# Diffraction signature of pitch walking

A grating of identical lines whose centre spacings alternate between $P/2+d$ and $P/2-d$ repeats with the mandrel period $P$. Its kinematic diffraction order $n$ has the intensity

$$
I_n=\begin{cases}4|F_n|^2\sin^2(\pi n d/P), & n\ \text{odd},\\[2pt] 4|F_n|^2\cos^2(\pi n d/P), & n\ \text{even},\end{cases}\tag{1}
$$

where $F_n$ is the Fourier coefficient of a single line. Weak odd orders therefore grow as $d^2$. The comments below take the terms of this statement in turn and derive it.

### On "alternating spacings": where $d$ comes from

Let mandrels of width $m$ run along $y$ and be centred at $x=jP$, with $j$ an integer; $z$ is the wafer normal. A spacer of width $w$ forms on each sidewall, and the mandrels are then removed. The two spacers of the mandrel at the origin occupy $m/2\le|x|\le m/2+w$, so their centres lie at $\pm s/2$ with $s=m+w$. The centre spacing is $s$ across a removed mandrel and $P-s$ across the gap between neighbouring mandrels. The pitch walk $d$ is defined by

$$
s=m+w=\frac P2+d. \tag{2}
$$

This convention fixes the factors of two. Each line lies $d/2$ from its place in an evenly spaced grating, and the two centre spacings differ by $2d$. The open spaces are the core, $m=P/2-w+d$, and the gap, $g=P/2-w-d$, which also differ by $2d$. Both are positive when

$$
|d|<\frac P2-w, \tag{3}
$$

and this is assumed throughout. By (2), a change of mandrel width at fixed $w$ changes $d$ by the same amount without changing the lines. Variation of $d$ is meant in this sense below.

### On "kinematic": what is assumed about the wave

A monochromatic plane wave of wavelength $\lambda$ is scattered elastically and once (first Born approximation), without absorption or refraction, and is observed in the far field. Under these premises the amplitude is proportional to

$$
\int\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,
$$

where $\rho$ is the scattering-length density and $\mathbf q$ is the outgoing minus the incident wave vector. The space between the lines is empty. Factors from incident flux, polarisation and detector geometry are taken to be divided out.

We choose $\mathbf q=(q,0,0)$. For a scattering angle $2\theta$, elastic scattering gives $|q|=(4\pi/\lambda)\sin\theta$. The choice is thus realised in transmission, with the incident and outgoing beams inclined by $\theta$ on opposite sides of the wafer normal, provided $|q|<4\pi/\lambda$.

With $q_y=q_z=0$, the integrals over $y$ and $z$ contain no phase. Per unit length, a line centred at the origin is then represented by its projected profile and the transform of that profile,

$$
f(x)=\int\rho_{\text{line}}(x,z)\,dz,\qquad \tilde f(q)=\int f(x)\,e^{-iqx}\,dx .
$$

We take $f$ to be real, bounded and non-negative, with positive area, and zero for $|x|>w/2$. "Identical" means that every line is a translate of this one profile.

### On "order $n$": separating line, pair and lattice

Let $N$ periods be illuminated uniformly and coherently. Their projected density is

$$
\sigma(x)=\sum_{j=0}^{N-1}\Big[f\big(x-jP-\tfrac s2\big)+f\big(x-jP+\tfrac s2\big)\Big].
$$

The substitution $t=x-a$ shows that $f(x-a)$ has the transform $e^{-iqa}\tilde f(q)$. Applying this to each term, and using $e^{-iqs/2}+e^{iqs/2}=2\cos(qs/2)$, gives the amplitude as a product:

$$
A(q)=\tilde f(q)\cdot 2\cos\frac{qs}{2}\cdot L(q),\qquad L(q)=\sum_{j=0}^{N-1}e^{-iqjP}. \tag{4}
$$

The first factor describes the line, the second the pair and the third the lattice. Summing the geometric series gives

$$
|L(q)|^2=\frac{\sin^2(NqP/2)}{\sin^2(qP/2)} .
$$

This reaches its maximum $N^2$ at $q_n=2\pi n/P$, where every term of $L$ equals 1, and falls to zero a distance $2\pi/(NP)$ to either side. Its integral over an interval of length $2\pi/P$ is $2\pi N/P$, because the cross terms of $|L|^2$ integrate to zero. The lattice peaks therefore have the same height and area for every $n$, and their positions do not depend on $d$. The condition $|q_n|<4\pi/\lambda$ makes order $n$ accessible when $|n|\lambda<2P$.

Dividing the amplitude at $q_n$ by the illuminated width $NP$ fixes the normalisation:

$$
F_n=\frac{\tilde f(q_n)}{P},\qquad c_n=\frac{A(q_n)}{NP}=2F_n\cos\frac{\pi n s}{P},\qquad I_n=|c_n|^2. \tag{5}
$$

The $c_n$ are the Fourier coefficients of the periodically continued density, which $\sigma$ denotes from here on. A laterally uniform substrate adds an amplitude proportional to the integral of $e^{-iq_nx}$ over $N$ whole periods, which is zero for $n\ne0$. We omit the substrate, so that $I_0$ refers to the lines alone.

### On "odd" and "even": where the sine comes from

Insert (2) into (5) and write

$$
\varphi_n=\frac{\pi n d}{P}=\frac{q_nd}{2}.
$$

The addition theorem gives

$$
\cos\Big(\frac{\pi n}{2}+\varphi_n\Big)=\cos\frac{\pi n}{2}\cos\varphi_n-\sin\frac{\pi n}{2}\sin\varphi_n .
$$

For $n=2k$ the second term vanishes and $\cos(\pi n/2)=(-1)^k$. For $n=2k+1$ the first term vanishes and $\sin(\pi n/2)=(-1)^k$. Hence

$$
c_{2k}=2(-1)^kF_{2k}\cos\varphi_{2k},\qquad c_{2k+1}=-2(-1)^kF_{2k+1}\sin\varphi_{2k+1}. \tag{6}
$$

The squared moduli of these amplitudes are (1).

At $d=0$ the grating has the period $P/2$, and its order $k$ is the order $2k$ in the present numbering. In an odd order the two lines of a period then scatter in antiphase and cancel. A walk adds the relative phase $2\varphi_n$, which leaves an amplitude of modulus $|F_n|\,|1-e^{-2i\varphi_n}|=2|F_n\sin\varphi_n|$.

A missing odd order does not by itself imply $d=0$, since $I_n$ also vanishes when $F_n=0$ or when $nd/P$ is a nonzero integer. For $n=1$ both alternatives are excluded. Condition (3) gives $|d|<P/2$. It also gives $w/2<P/4$, so $\cos(2\pi x/P)$ is positive across the line and $\operatorname{Re}F_1>0$. Thus $I_1$ vanishes at $d=0$ and at no other allowed walk.

### On "grow as $d^2$": how weak is weak

Integrating $\cos u\le1$ twice from zero, and then twice more, gives for real $u$

$$
1-\frac{u^2}{2}\le\cos u\le1-\frac{u^2}{2}+\frac{u^4}{24}.
$$

With $u=2\varphi$ and $\sin^2\varphi=(1-\cos2\varphi)/2$, this becomes $\varphi^2-\varphi^4/3\le\sin^2\varphi\le\varphi^2$. For odd $n$, with $F_n$ and $d$ nonzero, the quadratic law and its error bound are therefore

$$
I_n^{\text{quad}}=4\pi^2n^2|F_n|^2\Big(\frac dP\Big)^2,\qquad 0\le1-\frac{I_n}{I_n^{\text{quad}}}\le\frac{\varphi_n^2}{3}. \tag{7}
$$

"Weak" thus means $|\varphi_n|\ll1$. The relative shortfall is at most $\varepsilon$ if $|d|\le\sqrt{3\varepsilon}\,P/(\pi|n|)$, a range that narrows as the order rises. An even order loses the fraction $\sin^2\varphi_n\le\varphi_n^2$ of its intensity at $d=0$. The ratio of a weak odd order to an even order with nonzero $F_n$ is consequently also proportional to $d^2$ at leading order.

### On $F_n$: the factor $n^2$ can cancel

For a rectangular line, $f$ has a constant value $f_0$ on $|x|<w/2$, equal to the scattering-length density times the height. Then

$$
F_n=\frac{f_0}{P}\int_{-w/2}^{w/2}e^{-iq_nx}\,dx=f_0\,\frac{\sin(\pi nw/P)}{\pi n},\qquad F_0=\frac{f_0w}{P}. \tag{8}
$$

Inserting this in (7) gives

$$
I_n^{\text{quad}}=4f_0^2\sin^2\Big(\frac{\pi nw}{P}\Big)\Big(\frac dP\Big)^2. \tag{9}
$$

The growth of the phase with $n$ is cancelled by the factor $1/n$ in $F_n$. Among weak odd orders of rectangular lines, the relative strengths are set by $\sin^2(\pi nw/P)$.

### On the odd orders together: their sum is linear in $|d|$

Keep the rectangular profile. By (3) the lines do not overlap, so Parseval's theorem gives

$$
\sum_{n=-\infty}^{\infty}I_n=\frac1P\int_0^P\sigma^2\,dx=\frac{2f_0^2w}{P}.
$$

This sum runs over all Fourier orders, accessible or not, and is independent of $d$. What the odd orders gain, the even orders lose.

To isolate the odd orders, form $\sigma_{\text{odd}}(x)=\tfrac12[\sigma(x)-\sigma(x+P/2)]$. A shift by $P/2$ multiplies $c_n$ by $(-1)^n$, so this function has the coefficients $c_n$ for odd $n$ and zero for even $n$. In the half period $0<x<P/2$, the density $\sigma(x)$ has a line centred at $P/4+d/2$, and $\sigma(x+P/2)$ has one centred at $P/4-d/2$. By (3), both lie inside that interval. For $|d|\le w$ they cancel except on two strips of width $|d|$, where $\sigma_{\text{odd}}=\pm f_0/2$. A full period contains four such strips, and Parseval's theorem now gives

$$
\sum_{n\ \text{odd}}I_n=\frac{4|d|}{P}\,\frac{f_0^2}{4}=\frac{f_0^2|d|}{P},\qquad \frac{\sum_{n\ \text{odd}}I_n}{\sum_nI_n}=\frac{|d|}{2w}. \tag{10}
$$

There is no conflict with (7). At any nonzero $d$, the orders with $|n|$ beyond $P/(\pi|d|)$ have $|\varphi_n|>1$, so the quadratic law cannot be summed term by term over all $n$.

### On the sign of $d$: core and gap are interchangeable

Equation (1) is even in $d$. The reason is the shift just used: translating the grating by $P/2$ exchanges core and gap, and so turns $d$ into $-d$, while it changes each $c_n$ by at most a sign. The intensities of one grating of identical lines therefore leave open which of the two spaces is the wider.

A known offset restores the sign. Take two gratings with the same line profile and with mandrel widths $m+b$ and $m-b$, where $b>0$ and both satisfy (3). Their walks are $d+b$ and $d-b$. The identity $\sin^2(\alpha+\beta)-\sin^2(\alpha-\beta)=\sin2\alpha\,\sin2\beta$ gives

$$
I_1(d+b)-I_1(d-b)=4|F_1|^2\sin\frac{2\pi d}{P}\,\sin\frac{2\pi b}{P}. \tag{11}
$$

Since $b$ and $|d|$ are both below $P/2$, this difference has the sign of $d$. It is linear in $d$ for $2\pi|d|/P\ll1$.

### On "identical": translates and mirror images

The two spacers of a mandrel grow outward from opposite walls. If the process treats both walls alike, they are mirror images, $f(x-s/2)$ and $f(-x-s/2)$. For real $f$ the reflected profile has the complex conjugate transform. Writing $F_n=|F_n|e^{i\chi_n}$, we find in place of (5)

$$
c_n=F_ne^{-iq_ns/2}+F_n^*e^{iq_ns/2}=2|F_n|\cos\Big(\frac{\pi n}{2}+\varphi_n-\chi_n\Big). \tag{12}
$$

Thus (1) holds for mirror pairs with $\varphi_n$ replaced by $\varphi_n-\chi_n$. If each line is symmetric, $F_n$ is real, $\chi_n$ is a multiple of $\pi$, and (1) is unchanged. For an asymmetric line, an odd order has the intensity $4|F_n|^2\sin^2\chi_n$ even at $d=0$.

To find the size of this effect, measure the profile from its centroid, and $s$ between centroids. Let $\mu_k=\int x^kf\,dx/\int f\,dx$, so that $\mu_1=0$. Expanding the exponential in $\tilde f$ gives

$$
\frac{\tilde f(q)}{\tilde f(0)}=1-\frac{\mu_2q^2}{2}+\frac{i\mu_3q^3}{6}+\dots
$$

For $|q_n|w\ll1$ the leading term of the phase is $\chi_n=\mu_3q_n^3/6$. Reading the intensities with (1) then returns the magnitude of an apparent walk $d-2\chi_n/q_n\approx d-\mu_3q_n^2/3$, which depends on the order when $\mu_3\ne0$.

### On reading $|d|$ from two orders

Return to identical lines, and suppose that $F_2\ne0$ and $|d|<P/4$, so that $\cos\varphi_2>0$. With $t=\sin(\pi|d|/P)$ we have $\cos\varphi_2=1-2t^2$, and (1) gives

$$
r\equiv\left|\frac{F_2}{F_1}\right|\sqrt{\frac{I_1}{I_2}}=\frac{t}{1-2t^2}.
$$

For $r>0$ the quadratic $2rt^2+t-r=0$ has roots of opposite sign, since their product is $-1/2$. The positive root gives

$$
|d|=\frac P\pi\arcsin\frac{2r}{1+\sqrt{1+8r^2}}, \tag{13}
$$

which also covers $r=0$ and reduces to $|d|\approx Pr/\pi$ for small $r$. The line shape enters through $|F_2/F_1|$. For rectangular lines, (8) and the double-angle formula give $F_2/F_1=\cos(\pi w/P)$.

### Numerical illustration: an SiO₂ spacer grating

Take $P=$ 80 nm and $d=$ 1 nm. We model the SiO₂ spacers as uniform rectangular lines with an assumed width $w=$ 15 nm, and the results belong to this model. The lines are symmetric, so (1) applies. Their height and scattering-length density enter through $f_0$, which cancels from every ratio below.

The centre spacings are 41 nm and 39 nm. The core is 26 nm wide and the gap 24 nm, so (3) is satisfied. Equations (1) and (8) give:

| $n$ | $\varphi_n$ (rad) | Line factor $(F_n/F_0)^2$ | Pair factor $I_n/F_n^2$ | $I_n/I_2$ |
|---|---|---|---|---|
| 1 | 0.0393 | 0.890 | 0.00617 | 0.00224 |
| 2 | 0.0785 | 0.615 | 3.98 | 1 |
| 3 | 0.118 | 0.308 | 0.0553 | 0.00696 |
| 4 | 0.157 | 0.0901 | 3.90 | 0.144 |
| 5 | 0.196 | 0.00439 | 0.152 | 2.73 × 10⁻⁴ |

The third order is stronger than the first by a factor of 3.10, against 3.12 from the quadratic form (9). The fifth order has the largest pair factor of the three odd orders but the lowest intensity, because its line factor is small.

The first order falls short of the quadratic law by 0.05139 %, within the bound of 0.05140 % from (7). For the fifth order the shortfall is 1.279 % and the bound is 1.285 %. Doubling the walk at fixed spacer width would multiply $I_1$ by $4\cos^2\varphi_1=$ 3.994. By (10), the odd orders together carry 3.33 % of the sum over all orders.

The exact intensities (1) of the first and fifth orders are compared with the quadratic law (9) in the plot, for walks up to $d=w$ at fixed $P=$ 80 nm and $w=$ 15 nm. Both orders start with slope 2 on the logarithmic axes, but the fifth is already well below its quadratic law at $d=$ 5.1 nm, where $\varphi_5=1$, and then passes through a maximum, while the first stays close to its own. The sum (10) over all odd orders, positive and negative, is linear in $d$ and has slope 1 throughout.

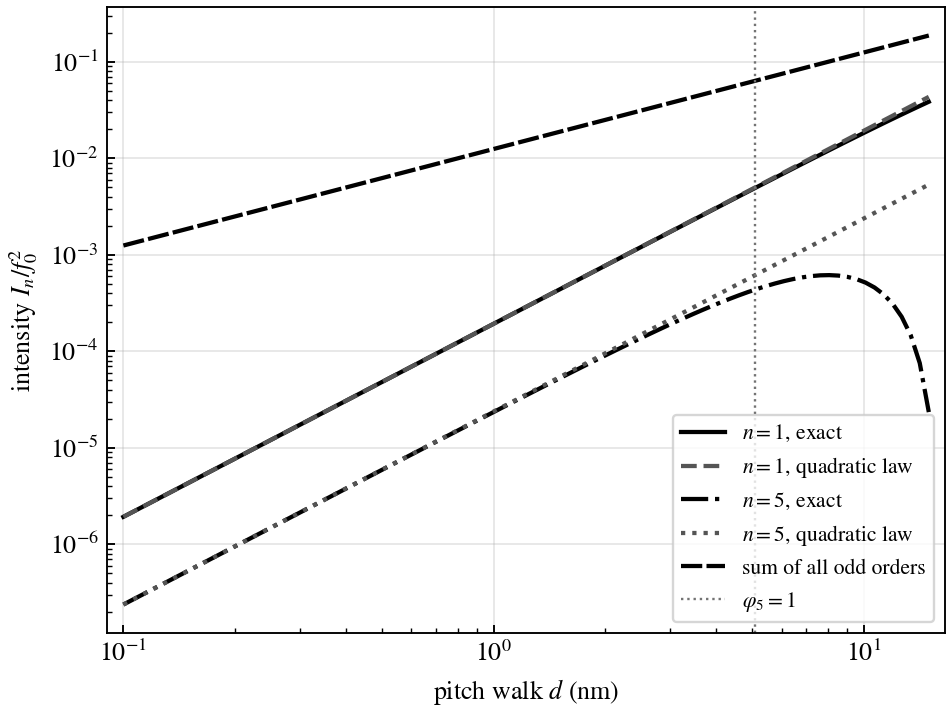

For the inversion, $F_2/F_1=$ 0.831 and the tabulated $I_1/I_2$ give $r=$ 0.0394. Equation (13) then returns $|d|=$ 1.00 nm, which corresponds to core and gap widths differing by 2.00 nm.